\appendix
\section{Hidden tension in a flashed wafer, inferred from strain and curvature}

\subsection{Plate model}

A disc of radius $R$, thickness $d$ and density $\rho$ is heated uniformly over its front face. The depth $z$ runs from the front, $z=0$, to the back, $z=d$, and tension is positive. Before the flash the disc is at rest and free of stress, and during the flash no external force acts on it. It is isotropic and linearly elastic, with constant Young's modulus $Y$, Poisson ratio $\nu$ and linear expansion coefficient $\alpha$. Linear thin-plate theory in plane stress is used, and the motion is restricted to two coordinates, both uniform over the disc: the mid-plane strain $\varepsilon$ and the curvature $\kappa$, positive when the front is convex. For a temperature rise $\Delta T(z)$ the equibiaxial stress is
\begin{equation}
\sigma(z)=M\left[\varepsilon+\kappa\left(\frac d2-z\right)-\alpha\,\Delta T(z)\right],\qquad M=\frac{Y}{1-\nu}.
\label{eq:stress}
\end{equation}
The integrated temperature rise and its mean depth are
\begin{equation}
Q=\int_0^d\Delta T\,dz,\qquad \bar z=\frac1Q\int_0^d z\,\Delta T\,dz .
\label{eq:moments}
\end{equation}
Since $d/2-z$ integrates to zero over the thickness, the elastic energy per unit area separates into two squares,
\begin{equation}
U=\int_0^d\frac{\sigma^2}{M}\,dz=Md\,(\varepsilon-\varepsilon_f)^2+\frac{Md^3}{12}(\kappa-\kappa_f)^2+U_0 ,
\end{equation}
where $U_0$ is independent of $\varepsilon$ and $\kappa$, and
\begin{equation}
\varepsilon_f=\frac{\alpha Q}{d},\qquad \kappa_f=\frac{6\varepsilon_f}{d}\,b,\qquad b=1-\frac{2\bar z}{d}.
\label{eq:equil}
\end{equation}

The kinetic energy is taken to be that of the mid-plane. At radius $r$ this plane moves outwards by $\varepsilon r$ and along $z$ by $\kappa(r^2-R^2/2)/2$, which leaves the centre of mass fixed. Averaging over the disc gives the kinetic energy per unit area $\rho dR^2\dot\varepsilon^2/4+\rho dR^4\dot\kappa^2/96$, and Lagrange's equations are
\begin{equation}
\begin{aligned}
\ddot\varepsilon&=-\omega_s^2(\varepsilon-\varepsilon_f), & \omega_s^2&=\frac{4M}{\rho R^2},\\
\ddot\kappa&=-\omega_b^2(\kappa-\kappa_f), & \omega_b^2&=\frac{8Md^2}{\rho R^4}.
\end{aligned}
\label{eq:motion}
\end{equation}
The ratio $\omega_b/\omega_s=\sqrt2\,d/R$ makes bending slower than stretching in a wide disc. Two limiting states are therefore defined. The \emph{free} state has $\varepsilon=\varepsilon_f$ and $\kappa=\kappa_f$, so that net force and net moment vanish. The \emph{inertially held} state has $\varepsilon=\varepsilon_f$ and $\kappa=0$. Section~\ref{sec:limits} bounds the departures from both. With the stress scale
\begin{equation}
S=M\varepsilon_f=\frac{Y\alpha Q}{(1-\nu)d}
\end{equation}
and $x=z/d$, Eq.~\eqref{eq:stress} becomes
\begin{equation}
\frac{\sigma_{\rm free}}{S}=1+3b(1-2x)-\frac{d\,\Delta T}{Q},\qquad
\frac{\sigma_{\rm held}}{S}=1-\frac{d\,\Delta T}{Q}.
\label{eq:profiles}
\end{equation}

Let a non-negative temperature rise be confined to a skin $z<\delta$. Then $\bar z\le\delta$, so that $b\to1$ as $\delta/d\to0$ at fixed $Q$, and below the skin
\begin{equation}
\sigma_{\rm free}=S\left(4-\frac{6z}{d}\right),\qquad \sigma_{\rm held}=S .
\label{eq:thin}
\end{equation}
The free disc carries $+4S$ just under the skin, zero at $z=2d/3$ and $-2S$ at the back. The held disc carries $+S$ throughout its cold part. In both states the cold part bears a force $Sd$ per unit length, which balances the force $-Sd$ of the skin.

\subsection{A skin of finite depth}

A fluence $H$ is absorbed at the front face at a constant rate during $0<t<\tau$. The heat capacity per unit volume $C$ and the thermal diffusivity $D$ are constant, no heat is lost, and strain does not act back on the temperature. The temperature is taken to be that of a half-space, with the integrals in Eq.~\eqref{eq:moments} extended to infinity. The solution of $\partial_t\Delta T=D\,\partial_z^2\Delta T$ with $-CD\,\partial_z\Delta T=H/\tau$ at $z=0$ is
\begin{equation}
\Delta T=\frac{2Ht}{C\tau\sqrt{Dt}}\,\mathrm{ierfc}\frac{z}{2\sqrt{Dt}},\qquad
\mathrm{ierfc}\,\eta=\frac{e^{-\eta^2}}{\sqrt\pi}-\eta\,\mathrm{erfc}\,\eta .
\end{equation}
The integrals of $\mathrm{ierfc}\,\eta$ and $\eta\,\mathrm{ierfc}\,\eta$ over $\eta>0$ are $1/4$ and $1/(6\sqrt\pi)$, whence
\begin{equation}
Q=\frac{Ht}{C\tau},\qquad \bar z=\frac{4\sqrt{Dt}}{3\sqrt\pi}.
\label{eq:Qt}
\end{equation}
From here on, quantities without a time argument refer to the end of the flash, $t=\tau$. With $\beta=\alpha/C$ and $\lambda=\sqrt{D\tau}/d$,
\begin{equation}
\varepsilon_f=\frac{\beta H}{d},\qquad b=1-\frac{8\lambda}{3\sqrt\pi},\qquad
\frac{d\,\Delta T}{Q}=\frac2\lambda\,\mathrm{ierfc}\frac{x}{2\lambda}.
\label{eq:forward}
\end{equation}

The held stress rises monotonically with depth and stays below $S$. The free stress has the slope $S[\lambda^{-2}\,\mathrm{erfc}(x/2\lambda)-6b]$ with respect to $x$, and this slope decreases with depth. Its zero, if it lies inside the disc, is therefore the single maximum, located at $x_*=2\lambda\eta_*$ with
\begin{equation}
\mathrm{erfc}\,\eta_*=6b\lambda^2 .
\label{eq:eta}
\end{equation}
When this condition is inserted into Eq.~\eqref{eq:profiles}, the terms proportional to $\eta_*$ cancel and the peak tension is
\begin{equation}
\sigma_*=gS,\qquad g=1+3b-\frac{2e^{-\eta_*^2}}{\sqrt\pi\,\lambda}.
\label{eq:peak}
\end{equation}
Because $b<1$, a skin of finite depth has $g<4$.

\subsection{Readings and inversion}

The model stands for a silicon carbide wafer of thickness 350~$\mu$m that absorbs 15~J/cm$^2$. The readings in Table~\ref{tab:data} are made up for this exercise and rounded as data are, so the parameters inferred from them belong to the model and are not measured properties of silicon carbide. The unknowns are $M$, $\beta$ and $D$, and from them the stresses.

A wafer of radius 50~mm and a coupon of radius 1.5~mm, of the same material and thickness, receive the same flash. The wafer is treated as held and the coupon as free, so that the strain and curvature of the coupon at $t=\tau$ are read as $\varepsilon_f$ and $\kappa_f$. Neither depends on $R$, and both discs therefore have the same $S$. In a separate, unheated test, a bending moment $m$ per unit length is applied around the rim of the coupon and produces a curvature $\kappa_m$. Equation~\eqref{eq:stress} gives for this test
\begin{equation}
m=\int_0^d\sigma\left(\frac d2-z\right)dz=\frac{Md^3\kappa_m}{12}.
\label{eq:calib}
\end{equation}

\begin{table}[ht]
\centering
\caption{Made-up readings and their relative standard uncertainties $s_i$.}
\label{tab:data}
\begin{tabular}{llc}
\hline
Quantity & Value & $s_i$ (\%)\\
\hline
Rim moment $m$ & 1.00~N\,m/m & 0.5\\
Curvature under the moment $\kappa_m$ & 0.553~m$^{-1}$ & 1.0\\
Thickness $d$ & 350~$\mu$m & 0.3\\
Mid-plane strain $\varepsilon_f$ & 0.0640~\% & 1.0\\
Flash curvature $\kappa_f$ & 8.90~m$^{-1}$ & 1.0\\
Absorbed fluence $H$ & 15~J/cm$^2$ & 3.0\\
Flash duration $\tau$ & 40~$\mu$s & 1.0\\
\hline
\end{tabular}
\end{table}

Equations~\eqref{eq:equil}, \eqref{eq:forward} and \eqref{eq:calib} invert in closed form:
\begin{equation}
\begin{gathered}
M=\frac{12m}{d^3\kappa_m},\qquad \beta=\frac{\varepsilon_f d}{H},\qquad b=\frac{\kappa_f d}{6\varepsilon_f},\\
\lambda=\frac{3\sqrt\pi}{8}(1-b),\qquad D=\frac{\lambda^2d^2}{\tau},\qquad S=M\varepsilon_f .
\end{gathered}
\label{eq:inverse}
\end{equation}
A positive $\lambda$ requires $b<1$, and the solution is then unique. The readings do not separate $Y$ from $\nu$, or $\alpha$ from $C$. Multiplying $\alpha$ and $C$ by a common factor at fixed $D$ divides $\Delta T$ by that factor and leaves $\alpha\Delta T$ unchanged. The data thus determine the stress although they leave the temperature undetermined.

The readings give $b=0.811$ and $\lambda=0.125$, a diffusion length $\sqrt{D\tau}$ of 43.9~$\mu$m, and
\begin{equation}
M=506\ \mathrm{GPa},\qquad
\beta=1.49\ \mathrm{mm^3/kJ},\qquad
D=0.48\ \mathrm{cm^2/s}.
\end{equation}
The share of $Q$ that the half-space profile places beyond the back face is $(1+2\eta_d^2)\,\mathrm{erfc}\,\eta_d-2\eta_d e^{-\eta_d^2}/\sqrt\pi$ with $\eta_d=1/(2\lambda)$. For the inferred $\lambda$ it is less than one part in $10^8$.

The stress scale is $S=324$~MPa. In the free coupon Eq.~\eqref{eq:profiles} gives $-1.80$~GPa at the front and $-0.46$~GPa at the back. Both faces are compressed, and the tension is hidden between the depths 49~$\mu$m and 247~$\mu$m. Equations~\eqref{eq:eta} and \eqref{eq:peak} give $\eta_*=1.25$ and $g=1.56$, that is, a peak of 505~MPa at a depth of 110~$\mu$m. The thin-skin value $4S=1.30$~GPa is 2.6 times this peak.

In the held wafer the front carries $-2.59$~GPa. The stress changes sign at a depth of 82~$\mu$m and reaches $+324$~MPa at the back. This tension is accompanied by no curvature.

The tension in the free coupon peaks between two compressed faces, whereas that in the held wafer levels off towards the back at the lower value $S$. The figure shows both profiles of Eq.~\eqref{eq:profiles} against depth at the end of the flash, for $d=350$~$\mu$m, $\lambda=0.125$ and $S=324$~MPa. The thin-skin line $S(4-6z/d)$, drawn for the same $S$, overstates both the coupon's peak tension and the compression at its back.

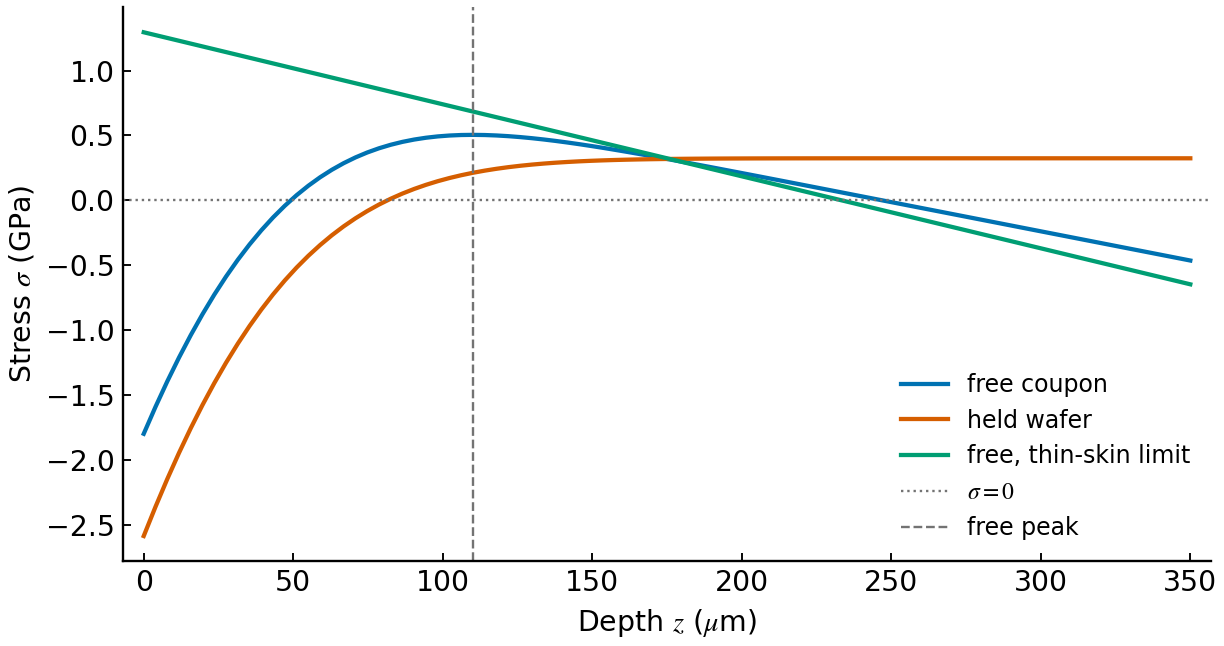

\subsection{Propagation of errors}

The errors of the seven readings $q_i$ are taken to be independent, with relative standard deviations $s_i$, and are propagated to first order. For inferred quantities $f$ and $f'$, with logarithmic sensitivities $J_{fi}=\partial\ln f/\partial\ln q_i$, the relative error of $f$ is $\sum_iJ_{fi}\,\delta q_i/q_i$. Averaging products of such sums removes the cross terms and leaves
\begin{equation}
s_f^2=\sum_iJ_{fi}^2s_i^2,\qquad
\mathrm{cov}(\ln f,\ln f')=\sum_iJ_{fi}J_{f'i}\,s_i^2 .
\label{eq:cov}
\end{equation}

The quantities $M$, $\beta$, $b$ and $S$ are products of powers of the readings, and their sensitivities are the exponents in Eq.~\eqref{eq:inverse}. The diffusivity contains the difference $1-b$, so that
\begin{equation}
\delta\ln D=2\,\delta\ln d-\delta\ln\tau-2\gamma\,\delta\ln b,\qquad \gamma=\frac{b}{1-b}.
\end{equation}
The factor $\gamma$ diverges as $b\to1$: at fixed errors in strain and curvature, a thinner skin determines $D$ less well.

The peak factor $g$ depends on $b$ alone, through $\lambda$. The free stress is stationary in $x$ at $x_*$, so the shift of the maximum drops out of $dg/d\lambda$. Differentiating Eq.~\eqref{eq:profiles} at fixed $x$, with Eq.~\eqref{eq:forward}, gives
\begin{equation}
\frac{dg}{d\lambda}=-\frac{8}{\sqrt\pi}(1-2x_*)+\frac{2}{\lambda^2}\left(\mathrm{ierfc}\,\eta_*-\eta_*\,\mathrm{erfc}\,\eta_*\right).
\end{equation}
Since $d\lambda/db=-3\sqrt\pi/8$,
\begin{equation}
\delta\ln\sigma_*=\delta\ln S+p\,\delta\ln b,\qquad
p=-\frac{3\sqrt\pi}{8}\,\frac bg\,\frac{dg}{d\lambda}.
\end{equation}
The readings give $\gamma=4.30$ and $p=3.84$. The thickness and the strain enter both $S$ and $b$, so their two contributions are added before squaring. Table~\ref{tab:sens} collects the sensitivities and the uncertainties from Eq.~\eqref{eq:cov}.

\begin{table}[ht]
\centering
\caption{Logarithmic sensitivities $J_{fi}$ and resulting relative standard uncertainties.}
\label{tab:sens}
\begin{tabular}{lcccccccc}
\hline
$f$ & $m$ & $\kappa_m$ & $d$ & $\varepsilon_f$ & $\kappa_f$ & $H$ & $\tau$ & $s_f$ (\%)\\
\hline
$M$ & $1$ & $-1$ & $-3$ & $0$ & $0$ & $0$ & $0$ & 1.4\\
$\beta$ & $0$ & $0$ & $1$ & $1$ & $0$ & $-1$ & $0$ & 3.2\\
$b$ & $0$ & $0$ & $1$ & $-1$ & $1$ & $0$ & $0$ & 1.4\\
$D$ & $0$ & $0$ & $2-2\gamma$ & $2\gamma$ & $-2\gamma$ & $0$ & $-1$ & 12.4\\
$S$ & $1$ & $-1$ & $-3$ & $1$ & $0$ & $0$ & $0$ & 1.7\\
$\sigma_*$ & $1$ & $-1$ & $p-3$ & $1-p$ & $p$ & $0$ & $0$ & 4.9\\
\hline
\end{tabular}
\end{table}

The diffusivity, the stress scale and the free peak are thus
\begin{equation}
\begin{gathered}
D=(0.48\pm0.06)\ \mathrm{cm^2/s},\\
S=(324\pm6)\ \mathrm{MPa},\qquad
\sigma_*=(505\pm25)\ \mathrm{MPa}.
\end{gathered}
\end{equation}
Errors in fluence and duration reach neither stress. The strain and the flash curvature together supply 95\% of the variance of $\sigma_*$. The correlation coefficient of $D$ and $\sigma_*$ is $-0.95$: an error that raises $b$ makes the inferred skin thinner and the inferred peak higher.

The bending test cancels from the ratio $\sigma_*/S=g$, whose relative uncertainty is $p\,s_b$. Hence $g=1.56\pm0.09$, which exceeds unity by 6.4 standard uncertainties. As the held stress stays below $S$, the free coupon carries the larger peak tension.

\subsection{Departures from the free and held states}
\label{sec:limits}

Let $y$ stand for $\varepsilon$ or $\kappa$, and $\omega$ for the corresponding frequency. For a start from rest with $y_f(0)=0$, Eq.~\eqref{eq:motion} is solved by
\begin{equation}
y(\tau)=\omega\int_0^\tau y_f(t)\sin\omega(\tau-t)\,dt
=y_f(\tau)-\int_0^\tau\dot y_f(t)\cos\omega(\tau-t)\,dt .
\label{eq:duhamel}
\end{equation}
A further integration by parts bounds the last integral by $\bigl(|\dot y_f(0)|+\int_0^\tau|\ddot y_f|\,dt\bigr)/\omega$. By Eqs.~\eqref{eq:equil} and \eqref{eq:Qt} the driving terms are
\begin{equation}
\varepsilon_f(t)=\varepsilon_f\frac t\tau,\qquad
\kappa_f(t)=\frac{6\varepsilon_f}{d}\,\frac t\tau\left[1-(1-b)\sqrt{\frac t\tau}\right],
\end{equation}
so that at the end of the flash, for $0<b<1$,
\begin{equation}
\frac{|\varepsilon-\varepsilon_f|}{\varepsilon_f}\le\frac{1}{\omega_s\tau},\qquad
\frac{|\kappa-\kappa_f|}{\kappa_f}\le\frac{5-3b}{2b\,\omega_b\tau}.
\label{eq:fast}
\end{equation}
With the inferred $M$ and an assumed model density of 3200~kg/m$^3$, the coupon has $\omega_s\tau=671$ and $\omega_b\tau=221$. The two bounds are 0.15\% and 0.71\%. Each is smaller than the standard uncertainty of the corresponding reading, and neither is included in Table~\ref{tab:sens}.

For the wafer, inserting $|\sin u|\le|u|$ and $0\le\kappa_f(t)\le6\varepsilon_ft/(\tau d)$ into the first form of Eq.~\eqref{eq:duhamel} gives $|\kappa|\le\varepsilon_f(\omega_b\tau)^2/d$. Together with Eq.~\eqref{eq:stress} and the first bound in Eq.~\eqref{eq:fast}, this yields at every depth
\begin{equation}
|\sigma-\sigma_{\rm held}|\le S\left[\frac{1}{\omega_s\tau}+\frac{(\omega_b\tau)^2}{2}\right].
\end{equation}
The wafer has $\omega_s\tau=20.1$ and $\omega_b\tau=0.199$. Within the two-coordinate model its stress at the end of the flash therefore differs from the held profile by at most $0.070\,S$, or 23~MPa.